# Appendix: Minimum channel length set by donor ingress from hydrogen-rich contacts

Hydrogen that diffuses from the source and drain contacts of an oxide transistor during an anneal adds donors to both ends of the channel. This appendix derives the shortest channel that can still be switched off afterwards, first for two independent diffusion fronts and then with their overlap included.

## A.1 Premises and conventions

The channel is a film of thickness $a$ and permittivity $\varepsilon_f$ that occupies $0<x<L$ between the two contact edges. A gate covers its whole length and is separated from it by an oxide of thickness $b$ and permittivity $\varepsilon_{ox}$. Permittivities are absolute, and $q>0$ is the elementary charge. The premises are the following.

1. **Transport.** Hydrogen is a single mobile species of density $N(x,t)$, uniform across the thickness and width of the film. Its flux is $-D\,\partial N/\partial x$, where $D>0$ may depend on time through the temperature but does not depend on $x$ or $N$. The model has no drift, no trapping and no exchange through the faces of the film.
2. **Sources.** The film contains no hydrogen at $t=0$. Throughout the anneal each contact holds the density at its edge at the same constant value $N_s$.
3. **Doping.** After the anneal the profile is frozen, and each hydrogen atom is one singly ionised donor.
4. **Electrostatics.** Each slice of the channel at fixed $x$ is treated as a one-dimensional, fully depleted gate stack whose space charge is that of the hydrogen donors. Lateral fields are left out, and the normal field vanishes at the face of the film away from the gate.
5. **Switching.** A slice is off when the electrostatic potential is below a fixed value $\psi_{\mathrm{off}}$ throughout its thickness. The slices are in series, so the transistor is off when an interval of nonzero length is off. The lowest available gate voltage lies a margin $\Delta V>0$ below the switch-off voltage of a hydrogen-free film.

The complementary error function is

$$\operatorname{erfc}z=\frac{2}{\sqrt\pi}\int_z^\infty e^{-s^2}\,ds .$$

It decreases strictly from 2 to 0 along the real axis, with $\operatorname{erfc}0=1$. Its inverse, written $\operatorname{erfc}^{-1}$, is therefore also strictly decreasing.

We use the maximum principle for the diffusion equation on a finite interval. A bounded solution with non-negative initial and boundary values is non-negative. In its strong form, the principle adds that if such a solution vanishes at an interior point at some time, it vanishes everywhere at all earlier times. Applied to the difference of two bounded solutions with the same data, it shows that the solution is unique.

## A.2 The critical donor density

Let $y$ run across the film, from the oxide interface at $y=0$ to the far face at $y=a$. By premises 3 and 4, the potential in a slice obeys Poisson's equation $\psi''=-qN/\varepsilon_f$ with $\psi'(a)=0$. Two integrations give

$$\psi(y)=\psi(a)-\frac{qN}{2\varepsilon_f}(a-y)^2 . \tag{A1}$$

The potential is highest at the far face, and it falls by $qNa^2/(2\varepsilon_f)$ from there to the oxide. By Gauss's law the displacement in the oxide has magnitude $qNa$, so the potential falls by a further $qNab/\varepsilon_{ox}$ between the film and the gate. With $V_{FB}$ the flat-band voltage, the gate voltage is

$$V_G=V_{FB}+\psi(a)-qNa\left(\frac{b}{\varepsilon_{ox}}+\frac{a}{2\varepsilon_f}\right).$$

The condition $\psi(a)<\psi_{\mathrm{off}}$ of premise 5 is thus equivalent to $V_G<V_{\mathrm{off}}(N)$, where

$$V_{\mathrm{off}}(N)=V_{\mathrm{off}}(0)-qNa\left(\frac{b}{\varepsilon_{ox}}+\frac{a}{2\varepsilon_f}\right) \tag{A2}$$

and $V_{\mathrm{off}}(0)=V_{FB}+\psi_{\mathrm{off}}$. At the lowest available gate voltage, $V_{\mathrm{off}}(0)-\Delta V$, a slice is off when its donor density is below the critical density

$$N_c=\frac{\Delta V}{qa\left(b/\varepsilon_{ox}+a/2\varepsilon_f\right)} . \tag{A3}$$

We define the effective length $L_{\mathrm{eff}}$ as the length of the part of the channel in which $N<N_c$. The transistor can be switched off when $L_{\mathrm{eff}}>0$. We write

$$r=\frac{N_c}{N_s}$$

and take $0<r<1$, so that the density at the contact edges exceeds the critical density.

## A.3 The diffusion problem

Conservation of hydrogen with the flux of premise 1 gives $\partial N/\partial t=D\,\partial^2N/\partial x^2$. Introduce the reduced density, the thermal budget and the diffusion length:

$$u=\frac{N}{N_s},\qquad \theta=\int_0^t D(t')\,dt',\qquad \ell=2\sqrt\theta . \tag{A4}$$

Since $d\theta/dt=D>0$, the budget can replace time as the independent variable. With subscripts denoting partial derivatives, the problem becomes

$$u_\theta=u_{xx},\qquad u(0,\theta)=u(L,\theta)=1,\qquad u(x,0)=0 . \tag{A5}$$

The temperature history enters through $\theta$. An isothermal anneal has $\theta=Dt$, and a sequence of isothermal steps with the same $N_s$ has $\theta=\sum_i D_it_i$.

## A.4 A single front and the independent-front estimate

Consider first one contact at $x=0$ and a film that extends to infinity. This problem contains no fixed length, so we seek a solution $u=f(\eta)$ with $\eta=x/\ell$. The derivatives are $u_\theta=-\eta f'/(2\theta)$ and $u_{xx}=f''/(4\theta)$, and the diffusion equation reduces to

$$f''+2\eta f'=0 .$$

One integration gives $f'\propto e^{-\eta^2}$. The initial condition requires $f(\infty)=0$ and the contact requires $f(0)=1$. These fix both constants:

$$N(x)=N_s\operatorname{erfc}\frac{x}{\ell} . \tag{A6}$$

The front is the point at which $N=N_c$. Its distance from the contact is

$$d=\ell z_0=2\sqrt\theta\;\operatorname{erfc}^{-1}\frac{N_c}{N_s},\qquad z_0\equiv\operatorname{erfc}^{-1}r . \tag{A7}$$

The independent-front estimate assigns the profile (A6) to each contact separately and removes a length $d$ from each end of the channel. It gives

$$L_{\mathrm{eff}}^{\mathrm{ind}}=L-2d , \tag{A8}$$

which is positive for $L>2d$. This estimate leaves out the hydrogen that reaches each front from the opposite contact. To include it we solve (A5) on the finite interval.

## A.5 The profile between two contacts

### Image series

Translated and reflected copies of (A6) solve the same linear equation, and so does the sum

$$u=\sum_{n=0}^{\infty}(-1)^n\left[\operatorname{erfc}\frac{nL+x}{\ell}+\operatorname{erfc}\frac{(n+1)L-x}{\ell}\right]. \tag{A9}$$

For $\theta>0$ the terms and their derivatives decay like Gaussians in $n$, which permits differentiation term by term. At $x=0$ the second term of bracket $n$ cancels the first term of bracket $n+1$, leaving $\operatorname{erfc}0=1$. The sum is unchanged under $x\to L-x$, so it also equals 1 at $x=L$.

The brackets are positive and decrease with $n$. The alternating sum therefore lies between zero and its first bracket:

$$0<u<\operatorname{erfc}\frac{x}{\ell}+\operatorname{erfc}\frac{L-x}{\ell} . \tag{A10}$$

At an interior point the right side tends to zero as $\theta\to0$. Hence (A9) is bounded and meets all the conditions of (A5), and by uniqueness it is the solution.

### Comparison with a single front

The difference $u-\operatorname{erfc}(x/\ell)$ solves the diffusion equation. It vanishes initially and at $x=0$, and at $x=L$ it equals $1-\operatorname{erfc}(L/\ell)>0$. The strong maximum principle makes it positive in the interior. The same argument holds for the other contact, so

$$u>\operatorname{erfc}\frac{x}{\ell},\qquad u>\operatorname{erfc}\frac{L-x}{\ell}\qquad(0<x<L). \tag{A11}$$

Every interior point within a distance $d$ of either contact thus has $N>N_c$. If $L\le2d$, these points make up the whole channel and $L_{\mathrm{eff}}=0$. The condition $L>2d$ is therefore necessary for switching off.

### Position of the minimum

For any increment $\Delta\theta>0$, the function $u(x,\theta+\Delta\theta)-u(x,\theta)$ solves the diffusion equation with zero boundary values and positive initial values. It is therefore non-negative, and $u_\theta\ge0$ follows on letting $\Delta\theta\to0$.

The derivative $u_\theta$ is itself a solution. If it vanished at an interior point, the strong principle would make it vanish at all earlier times, and $u$ would have remained zero, contrary to (A11). Consequently

$$u_{xx}=u_\theta>0\qquad(0<x<L). \tag{A12}$$

The profile is strictly convex and symmetric, so its minimum lies at $x=L/2$. The region with $N<N_c$ is either empty or a single interval centred there.

## A.6 The minimum channel length

Define the reduced half-length

$$z=\frac{L}{2\ell}=\frac{L}{4\sqrt\theta} .$$

At $x=L/2$ the two terms in each bracket of (A9) are equal, and the reduced density at the centre is

$$M(z)=2\sum_{n=0}^{\infty}(-1)^n\operatorname{erfc}\big[(2n+1)z\big] . \tag{A13}$$

At fixed $L$ we have $dz/d\theta=-z/(2\theta)$. The chain rule and (A12) then give

$$u_{xx}\big|_{L/2}=u_\theta\big|_{L/2}=-\frac{z\,M'(z)}{2\theta}=-\frac{2z\,M'(z)}{\ell^2}>0 , \tag{A14}$$

so $M$ decreases strictly with $z$. By (A10), $M\to0$ as $z\to\infty$.

The limit of small $z$ follows from a second form of the solution. The function $1-u$ vanishes at both ends and equals 1 initially. Its sine coefficients at $\theta=0$ are $(2/L)\int_0^L\sin(k\pi x/L)\,dx$, which is $4/(k\pi)$ for odd $k$ and zero for even $k$. Each mode decays as $\exp(-k^2\pi^2\theta/L^2)$. Setting $k=2m+1$, $x=L/2$ and $\theta/L^2=1/(16z^2)$ gives

$$M(z)=1-\frac4\pi\sum_{m=0}^{\infty}\frac{(-1)^m}{2m+1}\exp\left[-\frac{(2m+1)^2\pi^2}{16z^2}\right]. \tag{A15}$$

This alternating sum is bounded by its first term, which vanishes as $z\to0$. Thus $M$ falls continuously and strictly from 1 to 0, and for each $0<r<1$ the equation $M(z)=r$ has a single root $z_*$. The centre density is below $N_c$ for $z>z_*$ and is at least $N_c$ for $z\le z_*$. Under premises 1 to 5, the necessary and sufficient condition for switching off is therefore

$$\boxed{\,L>L_{\min}=4z_*\sqrt\theta,\qquad M(z_*)=\frac{N_c}{N_s}\,} \tag{A16}$$

### Bounds in closed form

The terms of (A13) alternate in sign and decrease in size, so consecutive partial sums enclose $M$:

$$2\operatorname{erfc}z-2\operatorname{erfc}3z<M(z)<2\operatorname{erfc}z . \tag{A17}$$

The right inequality, evaluated at $z_*$, gives $\operatorname{erfc}z_*>r/2$. Hence

$$z_*<z_+\equiv\operatorname{erfc}^{-1}\frac r2 .$$

At the centre, (A11) reads $M(z)>\operatorname{erfc}z$. It follows that $\operatorname{erfc}z_*<r$, or $z_*>z_0$. Multiplying both bounds by $4\sqrt\theta$ gives

$$2d<L_{\min}<L_+\equiv4\sqrt\theta\;\operatorname{erfc}^{-1}\frac{N_c}{2N_s} . \tag{A18}$$

The condition $L>2d$ is thus not sufficient, whereas $L\ge L_+$ is. The factor 2 beside $N_s$ expresses that both contacts supply the centre: at $L=L_+$ each single-front profile contributes $N_c/2$ there.

The left inequality of (A17) bounds the error made in using $L_+$ for $L_{\min}$. At $z_*$ it gives $\operatorname{erfc}z_*<r/2+\operatorname{erfc}3z_*$. Since $z_*>z_0$, the last term is smaller than $\operatorname{erfc}3z_0$, and therefore

$$L_{\min}>L_-\equiv4\sqrt\theta\;\operatorname{erfc}^{-1}\left(\frac r2+\operatorname{erfc}3z_0\right). \tag{A19}$$

The error is less than $L_+-L_-$.

## A.7 Consequences

### Effective length

For $L>L_{\min}$, let $x_c$ be the root of $u(x_c)=r$ in the left half of the channel, with $u$ given by (A9). By symmetry

$$L_{\mathrm{eff}}=L-2x_c . \tag{A20}$$

Inequality (A11) gives $x_c>d$, so $L_{\mathrm{eff}}<L-2d$. Because $L-x_c>L/2$, inequalities (A10) and (A11) together give

$$r-\operatorname{erfc}z<\operatorname{erfc}\frac{x_c}{\ell}<r .$$

As $L\to\infty$ at fixed budget, $\operatorname{erfc}z\to0$ and $x_c\to d$. The independent-front estimate (A8) is therefore the long-channel limit of (A20).

Just above $L_{\min}$ the interval with $N<N_c$ is narrow, and we expand the profile about the centre, where odd derivatives vanish. Using (A14) at the ends of the interval, $x-L/2=\pm L_{\mathrm{eff}}/2$, gives

$$r=M(z)-\frac{z\,M'(z)}{\ell^2}\left(\frac{L_{\mathrm{eff}}}{2}\right)^2+O\!\left(L_{\mathrm{eff}}^4/\ell^4\right).$$

To first order, $M(z)-r=M'(z_*)(z-z_*)$. The nonzero factor $M'(z_*)$ cancels, and $z/z_*=L/L_{\min}$, so the leading behaviour is

$$L_{\mathrm{eff}}\simeq2\ell\sqrt{\frac{L}{L_{\min}}-1}\qquad(L\to L_{\min}^{+}). \tag{A21}$$

The effective length thus closes as a square root at $L_{\min}$.

### Switch-off voltage

As the gate voltage is lowered, the first slice to turn off is the one with the fewest donors, at the centre. By (A2) and (A3), the anneal lowers the switch-off voltage of the transistor by

$$\delta V=\Delta V\,\frac{N(L/2)}{N_c}=\Delta V\,\frac{M(z)}{r} . \tag{A22}$$

At $L=L_{\min}$ this shift equals the margin. At $L=2d$, where $z=z_0$, inequality (A17) places $\delta V/\Delta V$ between $2-(2/r)\operatorname{erfc}3z_0$ and 2.

### Allowed thermal budget

The root $z_*$ depends on $r$ and not on $\theta$. For a prescribed length, (A16) can therefore be solved for the budget:

$$\theta<\theta_{\max}=\frac{L^2}{16z_*^2} . \tag{A23}$$

In an isothermal anneal the time must stay below $t_{\max}=\theta_{\max}/D$. At fixed $r$, halving the channel length divides the allowed budget by four, and $L_{\min}$ is proportional to $\sqrt{Dt}$.

### Sensitivity to the source density

Differentiating $\operatorname{erfc}z_+=N_c/(2N_s)$ at fixed $N_c$ gives $(2/\sqrt\pi)\,e^{-z_+^2}\,dz_+=\operatorname{erfc}z_+\;d\ln N_s$. Inserting the factor $s/z>1$ into the integral that defines the complementary error function shows that $\operatorname{erfc}z<e^{-z^2}/(z\sqrt\pi)$ for $z>0$. Hence

$$\frac{\partial\ln L_+}{\partial\ln N_s}=\frac{\sqrt\pi\,e^{z_+^2}\operatorname{erfc}z_+}{2z_+}<\frac{1}{2z_+^2},\qquad \frac{\partial\ln L_+}{\partial\ln\theta}=\frac12 . \tag{A24}$$

For $z_+>1$, a small fractional reduction of the budget shortens $L_+$ more than the same fractional reduction of the source density.

## A.8 Numerical illustration

Consider a model of a crystalline InGaZnO channel with reduced hydrogen diffusivity, placed above a logic tier and annealed at 350 °C for 3600 s. The parameters in the following table are assumed, with $D$ and $N_s$ taken to apply at that temperature. The results are those of the model and are not properties of the material.

| Assumed parameter | Value |
|---|---|
| Reduced diffusivity $D$ | 1.0 × 10⁻¹⁶ cm²/s |
| Source density $N_s$ | 1.0 × 10²⁰ cm⁻³ |
| Film thickness $a$ | 3 nm |
| Relative permittivity of the film | 10 |
| Oxide thickness $b$ | 5 nm |
| Relative permittivity of the oxide | 20 |
| Gate-voltage margin $\Delta V$ | 0.2 V |

Equation (A3) gives a critical density of 9.21 × 10¹⁸ cm⁻³, so $r$ = 0.0921. The budget is $\theta$ = 36 nm² and the diffusion length is $\ell$ = 12 nm.

From (A7), $z_0$ = 1.19 and a single front advances by $d$ = 14.3 nm. Independent fronts would require a channel longer than $2d$ = 28.6 nm.

Solving (A16) gives $z_*$ = 1.41 and

**$L_{\min}$ = 33.9 nm,**

which exceeds $2d$ by 18 percent. The bounds $L_-$ and $L_+$ differ by 6.8 × 10⁻⁵ nm, so the closed form $L_+$ in (A18) gives $L_{\min}$ to within that amount. A channel of length $2d$ would have its switch-off voltage lowered by 0.400 V, about twice the margin.

At what channel lengths does the overlap of the two fronts matter? The figure shows the effective length against $L$ at $\theta$ = 36 nm² and $r$ = 0.0921: between $2d$ = 28.6 nm and $L_{\min}$ = 33.9 nm the independent-front estimate (A8) predicts an interval that can be switched off, whereas the full solution has none. Above $L_{\min}$ the full result (A20) first rises as the square root (A21) and then approaches $L-2d$ from below, so the overlap matters little beyond about 40 nm.

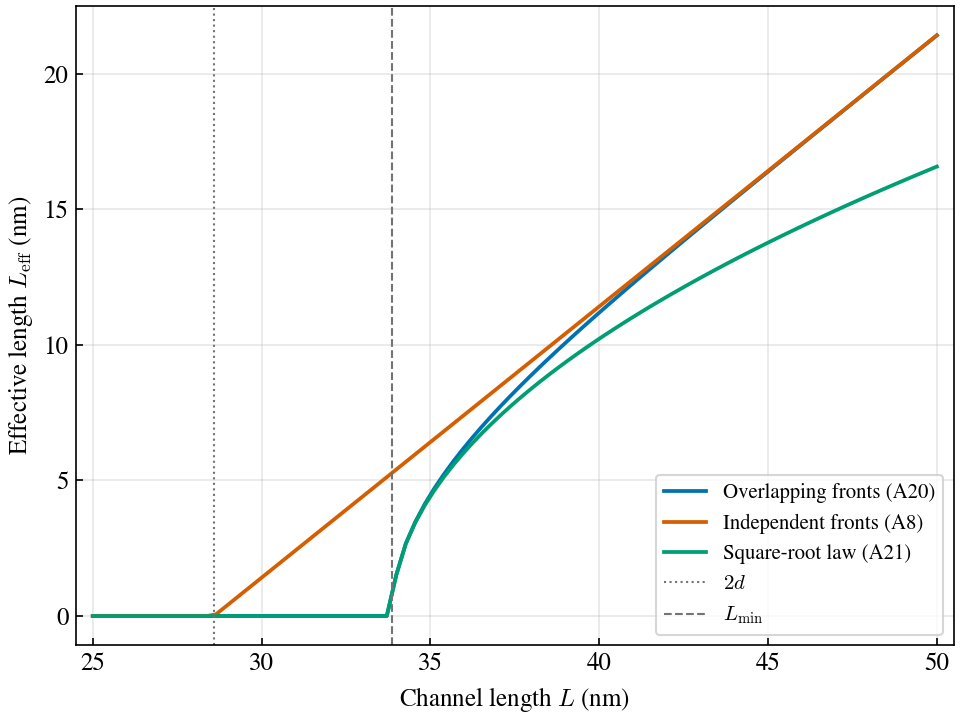

Equations (A8), (A20) and (A22) give the following values for five channel lengths.

| $L$ (nm) | $L-2d$ (nm) | $L_{\mathrm{eff}}$ (nm) | $\delta V$ (mV) |
|---|---|---|---|
| 30 | 1.4 | 0 | 335 |
| 35 | 6.4 | 4.5 | 170 |
| 40 | 11.4 | 11.2 | 80.0 |
| 50 | 21.4 | 21.4 | 14.0 |
| 60 | 31.4 | 31.4 | 1.77 |

The excess of $L-2d$ over the effective length falls from 1.9 nm in the second row to 0.0023 nm in the fourth. The 30 nm channel satisfies $L>2d$ but is shorter than $L_{\min}$, and its voltage shift exceeds the margin. By (A23), it can be switched off if the anneal is shorter than 2830 s or, at the original duration, if the diffusivity is below 7.85 × 10⁻¹⁷ cm²/s.

The sensitivity to the source density in (A24) is 0.212, compared with 1/2 for the budget. Halving $N_s$ lowers $L_{\min}$ to 28.6 nm, whereas halving $D$ lowers it to 23.9 nm. A reference film with an assumed larger diffusivity of 1.0 × 10⁻¹⁵ cm²/s and otherwise equal parameters has a minimum length of 107 nm. In this model the reduced diffusivity thus shortens the minimum channel by a factor of 3.16, to 33.9 nm.